# Why a ramp that is too slow still gives a steady sheath

An insulating wafer in an argon plasma collects positive ions, and their charge wears down the sheath drop $\phi$, the voltage that accelerates the ions. To oppose this, the electrode behind the wafer is driven downward at a rate $S$. With ion current density $J$ and insulator capacitance per area $C$, the ramp balances the ions exactly at $S=J/C$. Yet slower ramps also have a resting point, marked by the circle and the square.

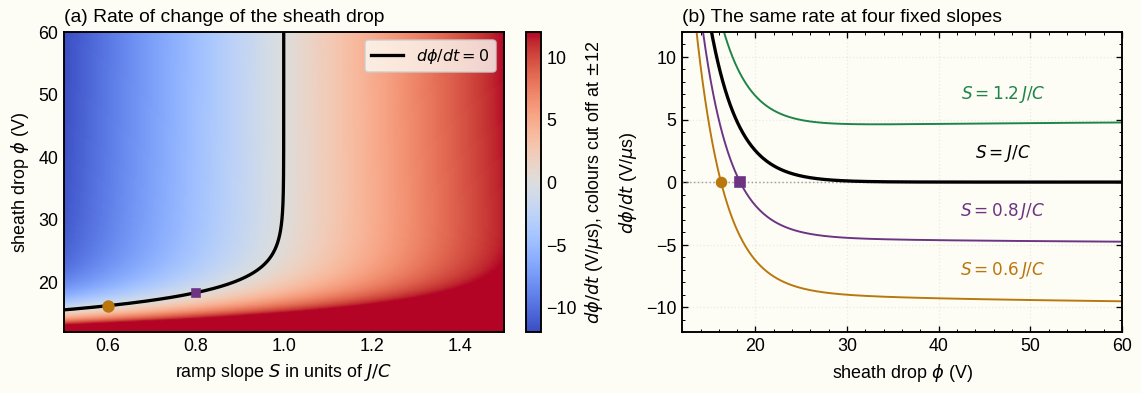

**What holds the sheath there?** Electrons do. Those fast enough to climb the drop reach the wafer and cancel part of the ion charge. Their current density is $J_e\propto e^{-\phi/T_e}$, with $T_e$ the electron temperature in volts. At rest they must supply exactly what the ramp leaves uncovered:

$$J_e=J-CS.$$

This is $0.4J$ at the circle and $0.2J$ at the square. Between the two markers the electron current halves, so their spacing measures the temperature.

**Reading the temperature.** In panel (b) the markers sit at $16.2\pm0.2$ V and $18.3\pm0.2$ V, a spacing of $2.1\pm0.3$ V. Hence

$$T_e=\frac{2.1\ \text{V}}{\ln 2}=3.0\pm0.4\ \text{V}.$$

A test: at $S=0.9\,J/C$ the uncovered current halves once more, so the resting drop should be $18.3+2.1=20.4$ V. Check it on the black line in panel (a), midway between the ticks 0.8 and 1.0.

**How firmly is it held?** Follow the purple curve through the square and note its sign on each side: either way, $\phi$ is sent back. For a small displacement $x$ from the square, the net charging current is

$$0.2J\left(e^{-x/T_e}-1\right)\approx-0.2J\,\frac{x}{T_e}.$$

Far to the right the electrons are gone and the full $-0.2J$ acts. There, near 30 V, the curve reads about $-4.5$ V/µs. The current needed to change $\phi$ at a given rate differs by only a few percent between the two places, so a small displacement shrinks by a factor $e$ in

$$\tau\approx\frac{T_e}{4.5\ \text{V/µs}}=0.7\pm0.1\ \text{µs}.$$

The calculation assumes a fixed plasma potential and changes slow enough for the ions to follow.

**Where the hold vanishes.** As $S$ approaches $J/C$, fewer electrons are needed at rest, and the restoring current shrinks with them. On the black curve in panel (b), beyond about 30 V, there is practically none left: the sheath stays at whatever drop it was given. Above $J/C$ no resting point exists, because electrons can only push $\phi$ upward, the way the ramp is already driving it.